In a lattice model of a Weyl semimetal with two nodes, the Fermi-arc states on opposite faces of an $N$-layer slab hybridise. At the centre of the surface Brillouin zone this lifts the lowest positive level to $E$. Each face state decays into the slab through a pair of complex roots $|z|e^{\pm i\theta}$, so the overlap follows

$$E = C\,|z|^N\,|\sin((N+1)\theta)|.$$

The figure divides out the decay; its points come from diagonalising the slab matrix.

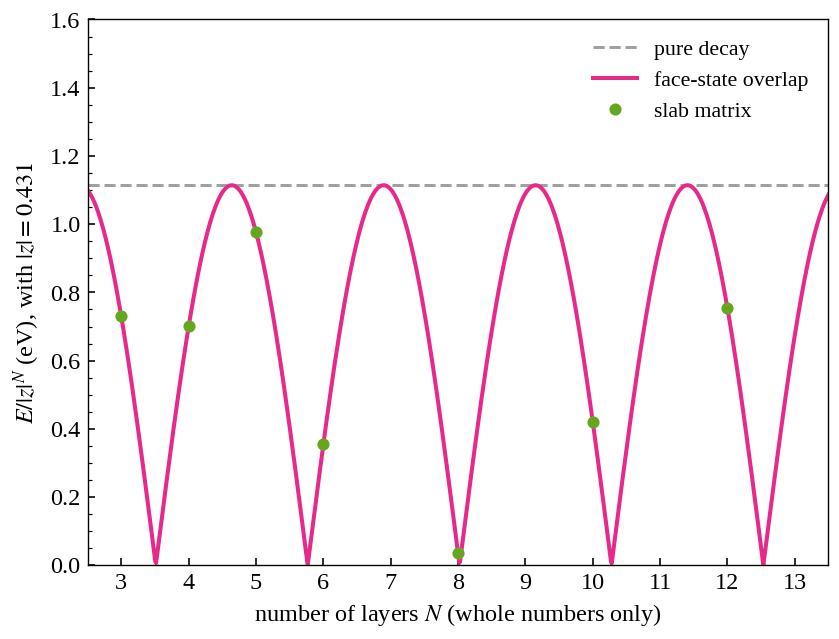

**Exercise**

1. Find $\theta$.
2. Take the diagonalised slab with the smallest plotted value and add one layer. By what factor does $E$ change?
3. Beyond the plotted range, which is the first $N$ with $E/|z|^N$ below 0.1 eV?

**Solution**

1. Neighbouring zeros of the curve are $\pi/\theta$ apart. The first and last lie near 3.5 and 12.5, four spacings from each other, so $\pi/\theta \approx 9.0/4 = 2.25$ and $\theta \approx 1.40$. The drawn curve is needed here: at whole $N$, $\theta$ and $\pi-\theta$ give identical levels, so the points alone can't tell them apart.

2. The lowest point is at $N=8$, at about 0.035 eV. No slab was diagonalised at $N=9$, but the curve there reads about 1.09 eV. Restoring the decay,

$$\frac{E(9)}{E(8)} \approx 0.431\times\frac{1.09}{0.035} \approx 13.$$

The thicker slab has the larger splitting: one more layer costs a factor 0.431 in decay, but takes the overlap from near a node to near a maximum.

3. Continuing the zeros from 12.5 gives 14.75 and 17.0. $N=15$ misses its node by a quarter layer, which leaves $1.1\sin(0.25\times1.40)\approx0.4$ eV; 14 and 16 lie farther from any node. For $N=17$, $N+1=18$ is twice the 9 of the eight-layer slab. The phase, and with it the small miss from a multiple of $\pi$, doubles, giving about $2\times0.035=0.07$ eV. The answer is $N=17$.

A run of the calculation behind this took 0.18 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
